# Harmonically coupled anharmonic oscillators: the polyads $v=1$ and $v=2$

**Problem.** A symmetric molecule XY₂ has two equivalent X–Y stretches. Reduce their Hamiltonian to that of two anharmonic oscillators with a harmonic coupling. Find the levels with one and with two quanta in closed form, and determine how an excitation placed in one bond passes to the other. Evaluate the results for a model of the O–D stretches of D₂O.

## 1. Premises and conventions

The central atom has mass $m_X$, each end atom has mass $m_Y$, and the equilibrium bond angle is $\theta$. The unit vectors $\mathbf e_1$ and $\mathbf e_2$ point from X to the two Y atoms. The bond displacements $r_1$ and $r_2$ are positive for stretching, and their conjugate momenta obey $[r_j,p_k]=i\hbar\delta_{jk}$. The parameters $w$, $x$ and $\lambda$ introduced below are energies; division by $hc$ turns them into wavenumbers.

Four premises define the model.

- **P1 (two stretches).** The nuclei move on one potential surface. The total momentum and the momenta of bending and rotation are set to zero, and the angle in the kinetic energy is given its equilibrium value $\theta$.
- **P2 (Morse bonds).** The potential is $U(r_1)+U(r_2)+f_{12}r_1r_2$, with $U(r)=D(1-e^{-\beta r})^2$ taken on the whole real axis. The bond force constant is $f_{11}=U''(0)=2D\beta^2$, and $|f_{12}|<f_{11}$.
- **P3 (harmonic coupling).** In the terms that couple the bonds, $r_i$ and $p_i$ are given the matrix elements of a harmonic oscillator with the mass and force constant of one bond. Its quantum number is identified with the Morse quantum number $n_i$.
- **P4 (polyads).** Coupling terms that change $v=n_1+n_2$ are dropped. The set of states with a given $v$ is called a polyad.

## 2. The Hamiltonian

**Step 1: kinetic energy.** Small displacements $d\mathbf s$ of the nuclei change bond $i$ by $dr_i=\mathbf e_i\cdot(d\mathbf s_i-d\mathbf s_X)$. By the chain rule and P1, the Cartesian momentum of end atom $i$ is $p_i\mathbf e_i$, and that of the central atom is $-(p_1\mathbf e_1+p_2\mathbf e_2)$. Since $\mathbf e_1\cdot\mathbf e_2=\cos\theta$,

$$T=\frac{p_1^2+p_2^2}{2m_Y}+\frac{|p_1\mathbf e_1+p_2\mathbf e_2|^2}{2m_X}=\frac{g_{11}}{2}(p_1^2+p_2^2)+g_{12}p_1p_2,$$

with

$$g_{11}=\frac1{m_X}+\frac1{m_Y},\qquad g_{12}=\frac{\cos\theta}{m_X}.\tag{1}$$

**Step 2: the separate bonds.** Each operator $\tfrac12g_{11}p_i^2+U(r_i)$ is a Morse oscillator of reduced mass $1/g_{11}$. Its bound levels are given by the Morse formula

$$\varepsilon_n=w\left(n+\tfrac12\right)+x\left(n+\tfrac12\right)^2,\qquad w=\hbar\sqrt{g_{11}f_{11}},\qquad x=-\frac{w^2}{4D},\tag{2}$$

for $n+\tfrac12<w/(2|x|)$. In this sign convention $x$ is negative. We require $w>5|x|$, so that the level $n=2$ is bound.

**Step 3: the coupling.** The remaining terms are $H'=g_{12}p_1p_2+f_{12}r_1r_2$. Define ladder operators on the bond states by $a|n\rangle=\sqrt n\,|n-1\rangle$ and $a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$, with the same phases for both bonds. By P3,

$$r_i=\sqrt{\frac{w}{2f_{11}}}\,(a_i^\dagger+a_i),\qquad p_i=i\sqrt{\frac{w}{2g_{11}}}\,(a_i^\dagger-a_i).$$

Write $\gamma=g_{12}/g_{11}$ and $\phi=f_{12}/f_{11}$. Operators of different bonds commute, so multiplying out gives

$$f_{12}r_1r_2=\frac{w\phi}{2}\left(a_1^\dagger a_2+a_2^\dagger a_1+a_1^\dagger a_2^\dagger+a_1a_2\right),$$

$$g_{12}p_1p_2=\frac{w\gamma}{2}\left(a_1^\dagger a_2+a_2^\dagger a_1-a_1^\dagger a_2^\dagger-a_1a_2\right).$$

In the second line the factor $i^2=-1$ has reversed every sign of the product $(a_1^\dagger-a_1)(a_2^\dagger-a_2)$. The sum is

$$H'=\lambda\,(a_1^\dagger a_2+a_2^\dagger a_1)+\kappa\,(a_1^\dagger a_2^\dagger+a_1a_2),$$

where

$$\lambda=\frac w2\left(\frac{g_{12}}{g_{11}}+\frac{f_{12}}{f_{11}}\right),\qquad \kappa=\frac w2\left(\frac{f_{12}}{f_{11}}-\frac{g_{12}}{g_{11}}\right).\tag{3}$$

**Step 4: restriction to polyads.** The term in $\lambda$ moves one quantum from one bond to the other and leaves $v$ unchanged. The term in $\kappa$ changes $v$ by $\pm2$ and is dropped by P4. With $n_i=a_i^\dagger a_i$, the Hamiltonian of the model is

$$H=\sum_{i=1}^{2}\left[w\left(n_i+\tfrac12\right)+x\left(n_i+\tfrac12\right)^2\right]+\lambda\,(a_1^\dagger a_2+a_2^\dagger a_1).\tag{4}$$

## 3. Conserved quantities and matrix elements

Every term of (4) conserves $n_1+n_2$, so $H$ is block diagonal in the product basis $|n_1n_2\rangle$. The block of polyad $v$ has dimension $v+1$. The Hamiltonian is also unchanged when the labels 1 and 2 are exchanged. Its eigenstates can therefore be chosen symmetric or antisymmetric under this exchange.

The polyad $v=0$ consists of $|00\rangle$, which the coupling annihilates. Its energy is $E_0=2\varepsilon_0=w+x/2$. **All levels below are measured from $E_0$.**

From (2), $\varepsilon_n-\varepsilon_0=wn+xn(n+1)$. The diagonal elements are thus

$$\langle n_1n_2|H-E_0|n_1n_2\rangle=wv+x\left[n_1(n_1+1)+n_2(n_2+1)\right].\tag{5}$$

The definition of the ladder operators gives the off-diagonal elements

$$\langle n_1+1,\,n_2-1|H|n_1n_2\rangle=\lambda\sqrt{(n_1+1)\,n_2}\tag{6}$$

and their transposes. All other elements vanish.

## 4. The polyad $v=1$

In the basis $|10\rangle,|01\rangle$, equations (5) and (6) give

$$H^{(1)}=\begin{pmatrix}w+2x&\lambda\\ \lambda&w+2x\end{pmatrix}.$$

There is one symmetric and one antisymmetric combination, so each is an eigenstate:

$$|\pm\rangle=\frac{|10\rangle\pm|01\rangle}{\sqrt2},\qquad \boxed{E_\pm=w+2x\pm\lambda.}\tag{7}$$

The upper sign belongs to the symmetric fundamental, which lies below the antisymmetric one when $\lambda<0$. The anharmonicity shifts both levels by $2x$ and does not enter their splitting $2|\lambda|$.

## 5. The polyad $v=2$

**Step 1: the matrix.** By (5), the states $|20\rangle$ and $|02\rangle$ have the diagonal element $2w+6x$, and $|11\rangle$ has $2w+4x$. By (6), $|11\rangle$ is coupled to each of the other two by $\sqrt2\,\lambda$. In the basis $|20\rangle,|11\rangle,|02\rangle$,

$$H^{(2)}=\begin{pmatrix}2w+6x&\sqrt2\,\lambda&0\\ \sqrt2\,\lambda&2w+4x&\sqrt2\,\lambda\\ 0&\sqrt2\,\lambda&2w+6x\end{pmatrix}.$$

**Step 2: symmetry.** Introduce

$$|S\rangle=\frac{|20\rangle+|02\rangle}{\sqrt2},\qquad |A\rangle=\frac{|20\rangle-|02\rangle}{\sqrt2}.$$

Both have the diagonal element $2w+6x$. In $\langle11|H|A\rangle$ the two couplings cancel, and in $\langle11|H|S\rangle$ they add to $2\sqrt2\,\lambda/\sqrt2=2\lambda$. Also $\langle S|H|A\rangle=0$, because the two states differ in symmetry. Hence $|A\rangle$ is an eigenstate whose energy does not depend on $\lambda$:

$$\boxed{E_A=2w+6x.}\tag{8}$$

**Step 3: the symmetric block.** In the basis $|S\rangle,|11\rangle$, separate the mean of the two diagonal elements:

$$\begin{pmatrix}2w+6x&2\lambda\\2\lambda&2w+4x\end{pmatrix}=(2w+5x)\,\mathbb 1+K,\qquad K=\begin{pmatrix}x&2\lambda\\2\lambda&-x\end{pmatrix}.$$

Direct multiplication gives $K^2=R^2\,\mathbb 1$ with $R=\sqrt{x^2+4\lambda^2}$. Since $K$ has zero trace, its eigenvalues are $+R$ and $-R$. The upper and lower symmetric levels are

$$\boxed{E_{U,L}=2w+5x\pm\sqrt{x^2+4\lambda^2}.}\tag{9}$$

**Step 4: the eigenvectors.** Define a mixing angle $\chi$ by

$$\cos2\chi=\frac{|x|}{R},\qquad \sin2\chi=-\frac{2\lambda}{R},\qquad |\chi|<\frac\pi4.$$

Because $x=-|x|$, the matrix becomes

$$K=-R\begin{pmatrix}\cos2\chi&\sin2\chi\\ \sin2\chi&-\cos2\chi\end{pmatrix}.$$

By the addition theorems, $K$ multiplies the vector $(\cos\chi,\sin\chi)$ by $-R$ and the vector $(-\sin\chi,\cos\chi)$ by $+R$. Therefore

$$|L\rangle=\cos\chi\,|S\rangle+\sin\chi\,|11\rangle,\qquad |U\rangle=-\sin\chi\,|S\rangle+\cos\chi\,|11\rangle.$$

The probability of finding both quanta in the same bond is

$$\cos^2\chi=\frac12\left(1+\frac{|x|}{R}\right)\ \text{in }|L\rangle,\qquad \sin^2\chi=\frac12\left(1-\frac{|x|}{R}\right)\ \text{in }|U\rangle.\tag{10}$$

## 6. Consequences for the spectrum

**Order of the levels.** From here on let $\lambda\neq0$, so that $R>|x|$. Subtraction of (8) and (9) gives

$$\delta\equiv E_A-E_L=R-|x|>0,\qquad E_U-E_A=R+|x|.\tag{11}$$

Thus $E_L<E_A<E_U$ for either sign of $\lambda$. Moreover $R<|x|+2|\lambda|$, as squaring both sides shows. It follows that $\delta<2|\lambda|$: the lowest two levels of $v=2$ lie closer together than the two fundamentals.

**Relations between the levels.** The five levels depend on three parameters. Equations (7) and (8) can be solved for these:

$$\lambda=\frac{E_+-E_-}{2},\qquad x=\frac{E_A-E_+-E_-}{2},\qquad w=\frac{E_++E_-}{2}-2x.$$

The other two levels then obey two relations that contain no parameter:

$$E_L+E_U-E_A=E_++E_-,\qquad (E_U-E_A)(E_A-E_L)=(E_+-E_-)^2.\tag{12}$$

Both sides of the first equal $2w+4x$. Both sides of the second equal $R^2-x^2=4\lambda^2$.

**Local-mode limit.** For $|\lambda|\ll|x|$, expansion of the square root gives

$$\delta=\frac{2\lambda^2}{|x|}+O\!\left(\frac{\lambda^4}{|x|^3}\right).$$

The angle $\chi$ tends to zero with $\lambda/x$. The states $|L\rangle$ and $|A\rangle$ then form a doublet with both quanta in one bond, split in second order in $\lambda$, while $|U\rangle$ tends to $|11\rangle$.

The expansion of the square root is compared in the figure with the full levels (8) and (9), which depend only on $|\lambda|/|x|$ when measured from $E_A$ in units of $|x|$. The doublet of $|L\rangle$ and $|A\rangle$ opens quadratically, but the local-mode form increasingly overestimates its splitting as the coupling grows. For the D₂O model of Section 8, marked at $|\lambda|/|x|$ = 1.21, that form gives $\delta/|x|$ = 2.94, whereas (11) gives 1.62.

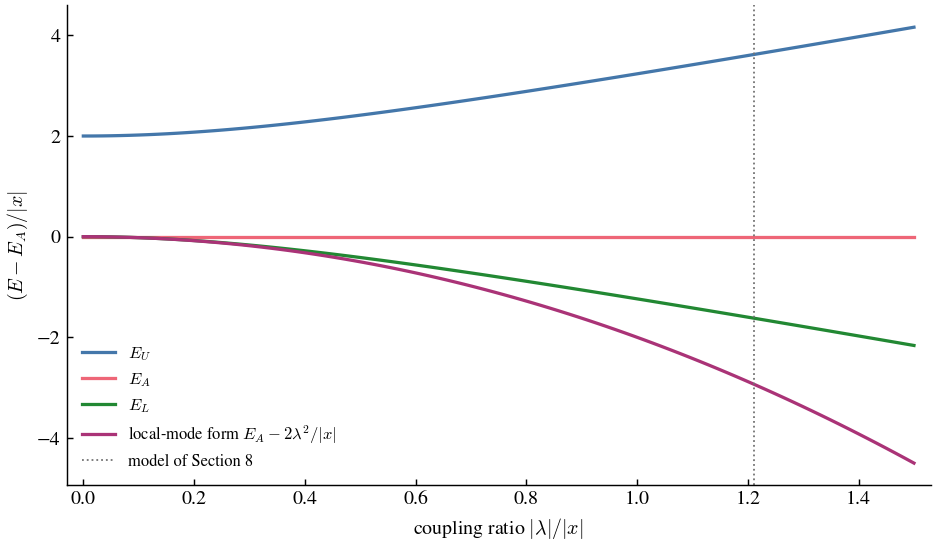

**Normal-mode limit.** Let $x\to0$ at fixed $w$ and $\lambda$. With $b_\pm=(a_1\pm a_2)/\sqrt2$, equation (4) becomes

$$H-E_0=(w+\lambda)\,b_+^\dagger b_++(w-\lambda)\,b_-^\dagger b_-.$$

Two quanta shared between these modes have the energies $2w+2\lambda$, $2w$ and $2w-2\lambda$. These are the limits of (8) and (9).

**Check of the coupling constant.** For harmonic bonds the problem can be solved without P4. The coordinates $(r_1\pm r_2)/\sqrt2$ separate it into two oscillators with kinetic coefficients $g_{11}\pm g_{12}$ and force constants $f_{11}\pm f_{12}$. Their quanta are

$$w_\pm=w\sqrt{(1\pm\gamma)(1\pm\phi)}=\sqrt{(w\pm\lambda)^2-\kappa^2},$$

where the last form uses $\lambda^2-\kappa^2=w^2\gamma\phi$. To first order in the couplings this is $w\pm\lambda$, in agreement with (7) at $x=0$. In this limit the dropped term enters the fundamentals through $\kappa^2$.

## 7. Energy flow between the bonds

**One quantum.** Prepare the state $|10\rangle=(|+\rangle+|-\rangle)/\sqrt2$ at $t=0$. Apart from the common phase $e^{-i(w+2x)t/\hbar}$, its two components acquire the factors $e^{\mp i\lambda t/\hbar}$. The state becomes $\cos(\lambda t/\hbar)|10\rangle-i\sin(\lambda t/\hbar)|01\rangle$. The probability that the quantum is in the second bond, and the first time at which it equals 1, are

$$P_{01}=\sin^2\frac{\lambda t}{\hbar},\qquad t_1=\frac{h}{4|\lambda|}.\tag{13}$$

**Two quanta.** Prepare $|20\rangle=(|S\rangle+|A\rangle)/\sqrt2$ and remove the common phase $e^{-i(2w+5x)t/\hbar}$. By (8), the component $|A\rangle$ acquires the factor $e^{-ixt/\hbar}$. In the symmetric block, $K^2=R^2\,\mathbb 1$ sums the exponential series to

$$e^{-iKt/\hbar}=\cos\tau\;\mathbb 1-i\,\frac KR\sin\tau,\qquad \tau=\frac{Rt}{\hbar}.$$

Transforming back to the bond states gives the amplitudes

$$c_{20},\,c_{02}=\frac12\left[\cos\tau-i\frac xR\sin\tau\pm e^{-ixt/\hbar}\right],\qquad c_{11}=-i\,\frac{\sqrt2\,\lambda}{R}\sin\tau,$$

with the upper sign for $c_{20}$. The probability of one quantum in each bond therefore oscillates between zero and

$$P_{11}^{\max}=\frac{2\lambda^2}{x^2+4\lambda^2}<\frac12.\tag{14}$$

For the transfer of both quanta, insert $-x/R=1-\delta/R$:

$$c_{02}=\frac12\left(e^{iRt/\hbar}-e^{i|x|t/\hbar}\right)-i\,\frac{\delta}{2R}\sin\tau.$$

The first term has modulus $|\sin(\delta t/2\hbar)|$, and the modulus of the second is at most $\delta/2R$. The first term reaches unit modulus at $t_2=h/(2\delta)$, where it equals $e^{i\tau}$ with $\tau=\pi R/\delta$. At that time

$$P_{02}(t_2)=\cos^2\frac{\pi R}{\delta}+\left(1-\frac{\delta}{2R}\right)^2\sin^2\frac{\pi R}{\delta}.\tag{15}$$

The ratio of the two times is $t_2/t_1=2|\lambda|/\delta$, which exceeds 1 by Section 6. In the local-mode limit $\delta/2R\to0$, so the transfer at $t_2$ becomes complete, and $t_2/t_1$ grows as $|x|/|\lambda|$. In that limit the anharmonicity holds two quanta in one bond for much longer than a single quantum stays there.

## 8. Numerical illustration: a model of the O–D stretches of D₂O

Take a model of the process gas D₂O (heavy-water vapour), with the given masses $m_X$ = 15.995 amu and $m_Y$ = 2.014 amu. The following parameters are assumed, so the results belong to the model and are not measured properties of the molecule:

- bond angle $\theta$ = 105°;
- harmonic wavenumber $w/hc$ = 2800 cm⁻¹;
- anharmonicity $x/hc$ = −45 cm⁻¹;
- ratio of force constants $\phi$ = −0.01.

These values satisfy $w>5|x|$.

**Coupling.** Equation (1) gives $\gamma=m_Y\cos\theta/(m_X+m_Y)$ = −0.0289. In (3), the kinetic part of $\lambda/hc$ is -40.5 cm⁻¹ and the potential part is -14.0 cm⁻¹. Together they give $\lambda/hc$ = -54.5 cm⁻¹, and hence $R/hc$ = 118.0 cm⁻¹.

**Levels.** Equations (7) to (10) give the following values.

| $v$ | State | Symmetry | Energy above $E_0$ | Wavenumber (cm⁻¹) | Probability of both quanta in one bond |
|---|---|---|---|---|---|
| 1 | $+$ | symmetric | $w+2x+\lambda$ | 2655.5 | – |
| 1 | $-$ | antisymmetric | $w+2x-\lambda$ | 2764.5 | – |
| 2 | $L$ | symmetric | $2w+5x-R$ | 5257.0 | 0.691 |
| 2 | $A$ | antisymmetric | $2w+6x$ | 5330.0 | 1 |
| 2 | $U$ | symmetric | $2w+5x+R$ | 5493.0 | 0.309 |

Since $\lambda<0$, the symmetric fundamental is the lower one. The fundamentals are split by 109.0 cm⁻¹, and (11) gives the smaller splitting $\delta/hc$ = 73.0 cm⁻¹ for the lowest two levels of $v=2$. Both sides of the sum rule in (12) correspond to 5420.0 cm⁻¹.

**Energy flow.** By (13), a single quantum passes completely to the other bond in $t_1$ = 153 fs. For two quanta starting in one bond, (14) gives $P_{11}^{\max}$ = 0.427. The time $t_2$ is 229 fs, and (15) gives $P_{02}(t_2)$ = 0.544. With $|\lambda|/|x|$ = 1.21, the model lies between the local-mode and normal-mode limits: the state $|11\rangle$ takes a large share of the population, and the transfer of both quanta at $t_2$ is incomplete.